Dear colleague,

If chamber B's wafers are scored against chamber A, the mean T² depends on whether A's mean and covariance are known or estimated. Your two polysilicon etch chambers supply p = 5 trace summaries per wafer. With an assumed 50 reference wafers from A, estimation raises the expected score of perfectly matched chambers from 5 to 5.81.

WHERE THE ASSUMPTION ENTERS

Let μ_A, μ_B be the true means, S_A, S_B the true covariances (S_A invertible), and d = μ_B − μ_A. For a wafer x from B,

T² = (x − μ_A)ᵀ S_A⁻¹ (x − μ_A) = tr[S_A⁻¹ (x − μ_A)(x − μ_A)ᵀ].

Because μ_A and S_A are fixed, averaging over x acts on the outer product alone and gives

M = tr(S_A⁻¹ S_B) + dᵀ S_A⁻¹ d.

Matched chambers have S_B = S_A and d = 0, hence M = p.

DROPPING IT

Now replace μ_A and S_A by the sample mean x̄ and sample covariance Ŝ (divisor n − 1) of n independent Gaussian wafers from A, independent of the B wafers. For Gaussian data x̄ and Ŝ are independent, so the two factors in the trace average separately.

The error of x̄ adds its own covariance:

E[(x − x̄)(x − x̄)ᵀ] = S_B + ddᵀ + S_A/n.

For Ŝ⁻¹, choose coordinates in which S_A is the identity and set W = (n − 1)Ŝ. Then 1/(W⁻¹)_pp is the residual sum of squares when the last coordinate is regressed, with an intercept, on the other p − 1. It is chi-squared with k = n − p degrees of freedom, and its reciprocal has mean 1/(k − 2) for k > 2. Rotational symmetry makes E[W⁻¹] a multiple of the identity. Back in the original coordinates,

E[Ŝ⁻¹] = (n − 1)/(n − p − 2) · S_A⁻¹, for n > p + 2.

Combining the two averages,

E[T²] = (n − 1)/(n − p − 2) · (M + p/n).

Expanding in 1/n at fixed p and M gives the first correction:

E[T²] = M + [(p + 1)M + p]/n + O(1/n²).

For matched chambers it is p(p + 2)/n. The expectation covers reference sets as well as B wafers. The number of B wafers does not appear, so scoring more of them leaves this bias unchanged.

The expansion in 1/n is compared here with the full E[T²] for matched chambers, as a function of n at fixed p = 5. Both curves fall towards the known-parameter value p as n grows. The first-order result lies below the full one, most clearly for small reference sets.

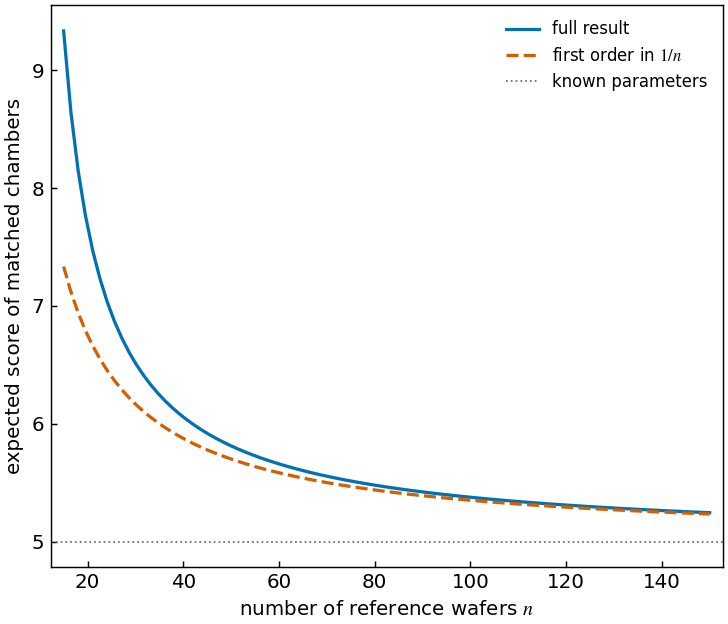

HOW LARGE IT IS FOR YOUR CHAMBERS

With n = 50, the matched pair has a first correction of 0.700 and a full one of 0.812. The known-parameter formula would read the full excess as an offset √(dᵀS_A⁻¹d) of 0.901 between chambers of equal covariance.

For a mismatched model pair, assume S_B = 1.2 S_A and dᵀS_A⁻¹d = 1. Then M = 7, the first correction is 0.940, and the full expected score is 8.09.

You can remove the bias under the same premises. If T̄² is the average score of your B wafers, compute

M̂ = (n − p − 2)/(n − 1) · T̄² − p/n.

Its expectation is M, and therefore p for matched chambers.